# Carbon-capacity window for infinite oxide-to-silicon selectivity

## Question

A CF$_4$/H$_2$ plasma etches SiO$_2$ and silicon side by side with ions of 500 eV. Ions arrive with flux $\Gamma_i$ and carbon-bearing radicals with flux $\Gamma_C$, counted in carbon atoms. A fraction $s$ of these carbons sticks. Define the sticking carbon supply per ion,

$$g=\frac{s\,\Gamma_C}{\Gamma_i}.$$

An ion that strikes carbon film removes on average $Y_C$ carbons directly. On oxide covered by a thin film, it also removes $Y_{ox}$ SiO$_2$ units, each of which consumes $c$ film carbons. All three quantities are positive.

Show by two methods that silicon is buried while oxide keeps etching when

$$\boxed{\,Y_C<\frac{s\,\Gamma_C}{\Gamma_i}<Y_C+c\,Y_{ox}\,}$$

and that this fails when $g$ lies below the lower edge or above the upper edge. Evaluate the window for the model below.

| Assumed model parameter | Value |
|---|---|
| $\Gamma_i$ | 2 × 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| $\Gamma_C$ | 10¹⁷ cm$^{-2}$ s$^{-1}$ |
| $s$ | 0.02 |
| $Y_C$ | 0.5 |
| $Y_{ox}$ | 1 |
| $c$ | 1.5 |
| Carbons in a complete first layer, $N_1$ | 10¹⁵ cm$^{-2}$ |
| Silicon atoms removed per ion from bare silicon, $Y_{Si}$ | 1 |
| Attenuation thickness $a$, in first layers | 2 |

## Common premises

1. The fluxes are constant, and $s$ is the same on oxide, silicon and film.
2. $Y_C$ is a net yield: carbon deposited by the ion itself has been subtracted. Film carbon leaves through the ion-driven channels alone.
3. Silicon removal consumes no film carbon.
4. Bare oxide is not removed. Oxide removal needs film carbon, and its oxygen leaves bound to carbon.

Premise 4 fixes the range of $c$. Let a fraction $q$ of the SiO$_2$ units release their oxygen as CO$_2$, and the rest as two molecules of CO or COF$_2$. Then

$$c=q+2(1-q)=2-q,\qquad 1\le c\le 2 .$$

Define the carbon capacity $K$ as the number of carbons that an ion can remove from a surface covered by a thin film:

$$K_{Si}=Y_C,\qquad K_{ox}=Y_C+c\,Y_{ox}.$$

"Infinite selectivity" means that the ratio of oxide units removed to silicon atoms removed grows without bound with time.

## Derivation A: rate equation for the film

**Step 1. Variables.** Let $N$ be the areal density of film carbon. Set $x=N/N_1$ and measure time by the ion dose $u=\Gamma_i t/N_1$. Both surfaces start bare, so $x(0)=0$. The first layer fills before a second one starts. For $x\le1$, the covered fraction of the surface is therefore $x$.

**Step 2. First layer.** An ion finds carbon with probability $x$. The carbon balance is

$$\frac{dx}{du}=g-Kx ,\qquad x\le 1,$$

with the solution

$$x(u)=\frac{g}{K}\left(1-e^{-Ku}\right).$$

If $g<K$, then $x$ stays below $g/K<1$, and the layer never closes. If $g>K$, it closes at the dose

$$u_1=\frac1K\ln\frac{g}{g-K}.$$

**Step 3. Beyond the first layer.** Direct removal continues with yield $Y_C$. Removal of the material beneath is attenuated by the factor $e^{-(x-1)/a}$. Hence, for $x>1$,

$$\left.\frac{dx}{du}\right|_{Si}=g-Y_C,\qquad
\left.\frac{dx}{du}\right|_{ox}=g-Y_C-c\,Y_{ox}\,e^{-(x-1)/a}.$$

**Step 4. Silicon.** Bare silicon loses $Y_{Si}$ atoms per ion. Silicon under an incomplete first layer loses at most as many, and silicon under a thicker film at most $Y_{Si}e^{-(x-1)/a}$.

- For $g<Y_C$, a fraction of at least $1-g/Y_C$ stays bare, so silicon etches indefinitely.
- For $g>Y_C$, the layer closes at $u_1$ with $K=Y_C$. The film then grows as $x=1+(g-Y_C)(u-u_1)$. The silicon lost per unit area over all time is bounded:

$$M_{Si}\le N_1Y_{Si}\left[u_1+\int_0^\infty e^{-(g-Y_C)v/a}\,dv\right]
=N_1Y_{Si}\left[u_1+\frac{a}{g-Y_C}\right].$$

Silicon is therefore buried after a finite loss.

**Step 5. Oxide.**

- For $g<K_{ox}$, the coverage tends to $g/K_{ox}$. The number of oxide units removed per ion tends to

$$y_{ox}=Y_{ox}\frac{g}{Y_C+c\,Y_{ox}}>0 ,$$

so oxide keeps etching.

- For $g>K_{ox}$, the first layer closes. At $x=1$ the growth rate is $g-K_{ox}>0$. Since the attenuated term falls as $x$ rises, the growth rate stays at least this large. The film thickens without bound, the oxide yield tends to zero, and the oxide lost after closure is at most $N_1Y_{ox}\,a/(g-K_{ox})$. Etching stops.

**Step 6. Combination.** Burial of silicon requires $g>Y_C$. Continued oxide etching holds for $g<Y_C+cY_{ox}$ and fails above that value. Together these give the boxed window. Inside it, the oxide loss grows linearly at long times while the silicon loss is bounded, so the selectivity is infinite.

## Derivation B: random height of a carbon column

**Step 1. The column.** Divide the surface into sites of area $A=1/N_1$. Each site carries a column of $n=0,1,2,\dots$ carbons. Carbons arrive one at a time as a Poisson process with rate

$$\lambda=s\,\Gamma_C A=g\,\Gamma_iA .$$

Removal attempts form an independent Poisson process with rate $\mu=K\,\Gamma_iA$. An attempt takes one carbon if $n\ge1$ and does nothing if $n=0$. On oxide, a fraction $cY_{ox}/K_{ox}$ of the attempts belongs to the oxide channel. Each carbon leaving through it counts as $1/c$ of an SiO$_2$ unit. The oxide channel is taken to act at every height $n\ge1$.

**Step 2. Supply below capacity.** Let $p_n$ be the stationary probability of height $n$. In a stationary state, upward and downward crossings between $n$ and $n+1$ balance:

$$\lambda p_n=\mu p_{n+1}\quad\Rightarrow\quad p_n=p_0r^n,\qquad r=\frac{\lambda}{\mu}=\frac gK .$$

The probabilities can be normalised if and only if $r<1$. Then

$$p_n=(1-r)r^n,\qquad P(n\ge1)=r .$$

A fraction $1-r$ of the sites is bare at any moment, so the surface is not buried.

**Step 3. Supply above capacity.** Let $A_t$ be the number of arrivals up to time $t$, and $D_t$ the number of removal attempts, including those that find a bare site. Since $D_t$ is at least the number of carbons actually removed,

$$n(t)\ge A_t-D_t .$$

By the strong law of large numbers, $(A_t-D_t)/t\to\lambda-\mu$ with probability one. For $r>1$ this limit is positive, so the column grows past every fixed height and stays above it. The surface is buried. If the oxide channel acted only up to some finite height, fewer carbons would be removed and the inequality would still hold. Oxide under such a column then stops etching for any finite reach.

**Step 4. The two materials.** On silicon, $r=g/Y_C$:

- for $g<Y_C$, a fraction $1-g/Y_C$ of the sites is bare and silicon etches;
- for $g>Y_C$, every column grows without bound and silicon is buried.

On oxide, $r=g/(Y_C+cY_{ox})$. For $r<1$, the rate at which carbon leaves a site through the oxide channel is $cY_{ox}\Gamma_iA\,r$. Division by $c$ and by the ion rate $\Gamma_iA$ gives

$$y_{ox}=Y_{ox}\,r=Y_{ox}\frac{g}{Y_C+c\,Y_{ox}}>0 .$$

For $r>1$, the oxide is buried. The conditions $g/Y_C>1$ and $g/(Y_C+cY_{ox})<1$ again give the boxed window. The oxide yield agrees with that of Derivation A.

The carbon-covered fraction of silicon reaches 1 at $g=Y_C$, while that of oxide does so only at $g=Y_C+cY_{ox}$. Both are long-time values plotted against the supply $g$, with $Y_C=$ 0.5, $Y_{ox}=$ 1 and $c=$ 1.5 held fixed. Between the two marked edges silicon is fully covered, but part of the oxide stays bare.

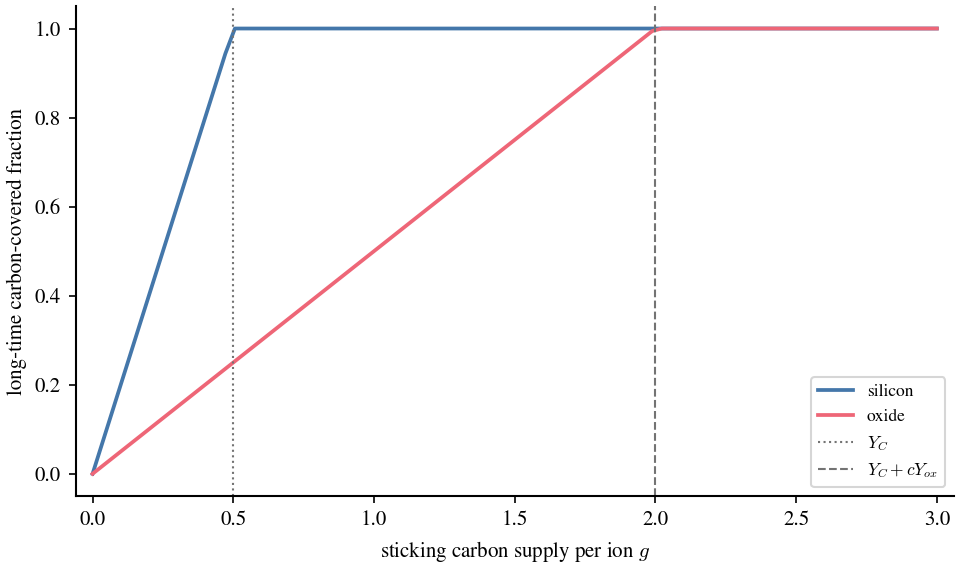

## Numerical evaluation

The supply per ion is $g=$ 1. The edges are $Y_C=$ 0.5 and $Y_C+cY_{ox}=$ 2, so the model lies inside the window. In terms of the sticking carbon flux, the window runs from 1.00 × 10¹⁵ to 4.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

If $c$ is known only to lie between 1 and 2, the upper edge lies between 3.00 × 10¹⁵ and 5.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$. The condition that suffices for every such $c$ is $Y_C<g<Y_C+Y_{ox}$, which the model also meets.

Further results for this model:

- The steady carbon coverage of the oxide is 0.500, and each ion removes 0.500 SiO$_2$ units.
- By Derivation A, the first carbon layer on silicon closes after 0.693 s.
- The total silicon loss is at most 5.39 × 10¹⁵ atoms cm$^{-2}$.

The oxide removed up to dose $u$ follows by integrating the coverage of Derivation A:

$$M_{ox}(u)=N_1Y_{ox}\frac{g}{K_{ox}}\left[u-\frac{1-e^{-K_{ox}u}}{K_{ox}}\right].$$

After 60 s this equals 5.98 × 10¹⁶ units cm$^{-2}$. The ratio of oxide units to silicon atoms removed is then at least 11.1, and this lower bound increases without limit as etching continues.

## What each route assumes

Both routes use the four common premises. They differ in the following points.

**Derivation A** replaces the surface by its mean carbon density, fills the first layer before the second, and attenuates removal under a thicker film exponentially. It also needs an oxide that starts bare. Inside the window, the oxide growth rate at $x>1$ vanishes at

$$x_c=1+a\ln\frac{c\,Y_{ox}}{g-Y_C},$$

which is 3.20 first layers for the model. An initial film thicker than $x_c$ grows and seals the oxide. A thinner one shrinks until the first layer opens.

**Derivation B** keeps the random arrivals and removals, and lets carbon stack on any column. It needs independent Poisson events that move one carbon at a time, but no particular starting height: the balance in Step 2 has a single normalised solution, and every height can be reached from every other. Its price is an oxide channel that acts at every height. With a finite reach, a column above that reach would lose carbon at the rate $Y_C\Gamma_iA<\lambda$ and could grow away for good. Inside the window, Derivation B therefore describes the limit in which the reach goes to infinity before the time does.

At the two edges, supply equals capacity on one of the materials. The boxed statement uses strict inequalities and makes no claim there.